## Average Nusselt number of a plate with laminar-turbulent transition

An aluminium baseplate of length $L$ lies along a test duct. Gas with uniform free-stream speed $U$ and temperature $T_\infty$ flows over one face, starting at the leading edge $x=0$. The face has the uniform temperature $T_w=T_\infty+\Delta T$, with $\Delta T>0$. The gas has constant density $\rho$, specific heat $c_p$, conductivity $k$ and kinematic viscosity $\nu$. The conventions are

$$
\mathrm{Re}_x=\frac{Ux}{\nu},\qquad \mathrm{Pr}=\frac{\nu\rho c_p}{k},\qquad \mathrm{Nu}_x=\frac{h(x)\,x}{k},
$$

where $h(x)=q_w(x)/\Delta T$ is the local heat transfer coefficient and $q_w$ the heat flux from the wall into the gas. The average quantities are

$$
\bar h=\frac1L\int_0^L h(x)\,dx,\qquad \overline{\mathrm{Nu}}_L=\frac{\bar h L}{k}.
$$

Two local laws are given, joined abruptly at $x_c$, where $\mathrm{Re}_x=\mathrm{Re}_c$:

$$
\mathrm{Nu}_x=\begin{cases} a\,\mathrm{Re}_x^{1/2}\,\mathrm{Pr}^{1/3}, & \mathrm{Re}_x<\mathrm{Re}_c,\\[2pt] b\,\mathrm{Re}_x^{4/5}\,\mathrm{Pr}^{1/3}, & \mathrm{Re}_x>\mathrm{Re}_c. \end{cases}
$$

The constants are $a$ = 0.332, $b$ = 0.0296 and $\mathrm{Re}_c$ = 500000. In both laws $x$ is measured from the leading edge. For $\mathrm{Re}_L\ge\mathrm{Re}_c$ the result to be derived is

$$
\overline{\mathrm{Nu}}_L=\left(\tfrac54 b\,\mathrm{Re}_L^{4/5}-A\right)\mathrm{Pr}^{1/3},\qquad A=\tfrac54 b\,\mathrm{Re}_c^{4/5}-2a\,\mathrm{Re}_c^{1/2}.
$$

With the given constants, $\tfrac54 b$ = 0.037 and $A$ = 871 to three figures.

### First derivation: summing the heat flux along the wall

This route works at the solid surface. Substituting $h=k\,\mathrm{Nu}_x/x$ into the definition of the average gives

$$
\overline{\mathrm{Nu}}_L=\int_0^L \mathrm{Nu}_x\,\frac{dx}{x}.
$$

Since $\mathrm{Re}_x$ is proportional to $x$, $dx/x=ds/s$ with $s=\mathrm{Re}_x$. Splitting the range at the transition gives

$$
\frac{\overline{\mathrm{Nu}}_L}{\mathrm{Pr}^{1/3}}=a\int_0^{\mathrm{Re}_c}s^{-1/2}\,ds+b\int_{\mathrm{Re}_c}^{\mathrm{Re}_L}s^{-1/5}\,ds .
$$

The first integrand diverges at the leading edge, but its integral converges because the exponent exceeds $-1$. The two integrals are

$$
\int_0^{\mathrm{Re}_c}s^{-1/2}\,ds=2\,\mathrm{Re}_c^{1/2},\qquad
\int_{\mathrm{Re}_c}^{\mathrm{Re}_L}s^{-1/5}\,ds=\tfrac54\left(\mathrm{Re}_L^{4/5}-\mathrm{Re}_c^{4/5}\right).
$$

Therefore

$$
\frac{\overline{\mathrm{Nu}}_L}{\mathrm{Pr}^{1/3}}=2a\,\mathrm{Re}_c^{1/2}+\tfrac54 b\left(\mathrm{Re}_L^{4/5}-\mathrm{Re}_c^{4/5}\right).
$$

Collecting the terms that do not contain $\mathrm{Re}_L$ gives $-A$, and the result follows.

### Second derivation: counting the heat carried by the gas

This route works in the gas. It finds the heat released upstream of a plane from the enthalpy that crosses the plane.

**Energy balance.** Let $H$ be a fixed height outside the thermal boundary layer. Per unit width, the excess enthalpy flux through the plane at $x$ is

$$
E(x)=\rho c_p\int_0^H\overline{u\,(T-T_\infty)}\,dy .
$$

The overbar in this integral denotes a time average, so the turbulent part of the streamwise transport is included. Consider the slab of gas between $x$ and $x+dx$. Gas crossing its top has temperature $T_\infty$ and carries no excess enthalpy. With streamwise conduction and viscous heating left out, the steady balance is

$$
\frac{dE}{dx}=q_w=h\,\Delta T,\qquad E(0)=0 .
$$

The total heat released per unit width is thus $\bar hL\,\Delta T=E(L)$. Define $e=E/(k\,\Delta T\,\mathrm{Pr}^{1/3})$ as a function of $r=\mathrm{Re}_x$. Then

$$
\overline{\mathrm{Nu}}_L=e(\mathrm{Re}_L)\,\mathrm{Pr}^{1/3},\qquad r\,\frac{de}{dr}=\frac{\mathrm{Nu}_x}{\mathrm{Pr}^{1/3}} .
$$

**Laminar stretch.** Here $e$ comes from the temperature profile across the layer, without an integral along the plate. Let

$$
\eta=y\sqrt{\frac{U}{\nu x}},\qquad u=Uf'(\eta),\qquad v=\frac12\sqrt{\frac{\nu U}{x}}\,(\eta f'-f),\qquad \frac{T-T_\infty}{\Delta T}=g(\eta).
$$

The boundary conditions used are $f(0)=0$, $f'(\infty)=1$, $g(0)=1$ and $g(\infty)=0$. The two convective terms of the energy equation, each divided by $\Delta T$, are

$$
-\frac{U}{2x}\,\eta f'g'\qquad\text{and}\qquad \frac{U}{2x}\,(\eta f'-f)\,g' .
$$

Their sum is $-Ufg'/(2x)$. The conduction term is $Ug''/(x\,\mathrm{Pr})$, so

$$
g''+\frac{\mathrm{Pr}}{2}\,f\,g'=0 .
$$

Because $f$ grows in proportion to $\eta$ far from the wall, $g'$ and $g$ decay faster than any power of $\eta$. The upper limit $H$ may then be replaced by infinity in the boundary-layer description. Integration by parts, followed by the energy equation, gives

$$
\int_0^\infty f'g\,d\eta=\big[fg\big]_0^\infty-\int_0^\infty f g'\,d\eta
=\frac{2}{\mathrm{Pr}}\int_0^\infty g''\,d\eta=-\frac{2g'(0)}{\mathrm{Pr}} .
$$

The enthalpy flux is therefore

$$
E(x)=\rho c_pU\,\Delta T\sqrt{\frac{\nu x}{U}}\left(-\frac{2g'(0)}{\mathrm{Pr}}\right)=-2g'(0)\,k\,\Delta T\,\mathrm{Re}_x^{1/2}.
$$

The wall gradient gives $\mathrm{Nu}_x=-g'(0)\,\mathrm{Re}_x^{1/2}$. Comparison with the given laminar law fixes $-g'(0)=a\,\mathrm{Pr}^{1/3}$. At the end of the laminar stretch,

$$
e(\mathrm{Re}_c)=2a\,\mathrm{Re}_c^{1/2}.
$$

**Turbulent stretch.** The balance becomes $r\,de/dr=b\,r^{4/5}$. The trial function $Cr^{4/5}$ satisfies it if $\tfrac45C=b$, so $C=\tfrac54b$. Two solutions of this equation differ by a function with zero derivative, that is, by a constant. Hence

$$
e(r)=\tfrac54 b\,r^{4/5}+B .
$$

**Matching.** Across a slab of width $2\varepsilon$ centred on $x_c$, the change in $E$ is the heat released by that strip of wall. The coefficient $h$ is bounded there, so this heat vanishes as $\varepsilon\to0$. Thus $e$ is continuous although $h$ jumps, and

$$
B=2a\,\mathrm{Re}_c^{1/2}-\tfrac54b\,\mathrm{Re}_c^{4/5}=-A .
$$

Evaluating $e$ at the trailing edge gives

$$
\overline{\mathrm{Nu}}_L=\left(\tfrac54b\,\mathrm{Re}_L^{4/5}-A\right)\mathrm{Pr}^{1/3},
$$

in agreement with the first derivation. The constant $A$ now has a physical meaning. It is the scaled amount by which the enthalpy flux falls short of that on a plate obeying the turbulent law from its leading edge.

The average with transition starts on the laminar curve at $\mathrm{Re}_L=\mathrm{Re}_c$ and approaches the fully turbulent curve in relative terms as $\mathrm{Re}_L$ grows, while the difference between the two stays equal to $A$. The curves show $\overline{\mathrm{Nu}}_L/\mathrm{Pr}^{1/3}$ against $\mathrm{Re}_L$ from the transition value upward, with $a$ = 0.332, $b$ = 0.0296 and $\mathrm{Re}_c$ = 500000 held fixed.

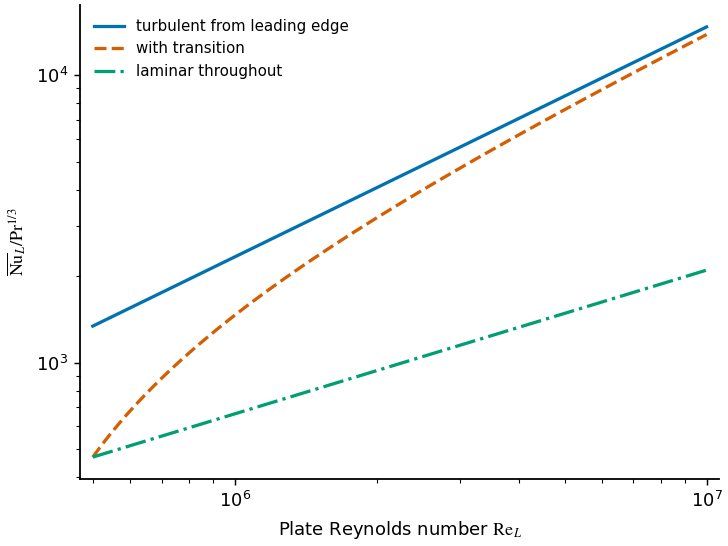

### Application to the baseplate

Take $U$ = 25 m/s, $L$ = 2 m and $\Delta T$ = 40 K. The coolant is a model gas with assumed values $\nu$ = 16 mm²/s, $k$ = 0.026 W/(m K) and $\mathrm{Pr}$ = 0.7. The numbers below are results for this model.

| Quantity | Value |
|---|---:|
| Transition position $x_c=\mathrm{Re}_c\nu/U$ | 0.320 m |
| Plate Reynolds number $\mathrm{Re}_L$ | 3.12 × 10⁶ |
| Average Nusselt number $\overline{\mathrm{Nu}}_L$ | 4380 |
| Average coefficient $\bar h$ | 57.0 W/(m² K) |
| Heat released per unit width, $\bar hL\,\Delta T$ | 4560 W/m |

Since $\mathrm{Re}_L>\mathrm{Re}_c$, the mixed formula applies. The laminar stretch covers 16 % of the length and releases 9.51 % of the heat. At $x_c$ the local coefficient rises by a factor of 4.57. Omitting $A$ would raise the calculated average by 17.6 %.

### What each route assumes

Both routes use these premises:

- The wall temperature, free-stream speed and free-stream temperature are uniform, and the gas properties are constant.
- Both local laws hold at the Prandtl number considered, with $x$ measured from the leading edge.
- The transition is abrupt, and $\mathrm{Re}_L\ge\mathrm{Re}_c$.

**The wall route** needs the local laws as integrable functions and the definition of $\bar h$. It uses no energy equation for the gas and no velocity or temperature profile.

**The gas route** also requires a steady mean energy balance without streamwise conduction or viscous heating. The gas must arrive at $T_\infty$, and the thermal layer must stay below the height $H$. In the laminar stretch the route assumes self-similar boundary-layer profiles. In the turbulent stretch it needs no profile, because the given local law supplies the growth of the enthalpy flux.

The agreement of the two routes confirms the averaging and the constant $A$. It does not test the values of $a$, $b$ and $\mathrm{Re}_c$, which enter both routes as premises.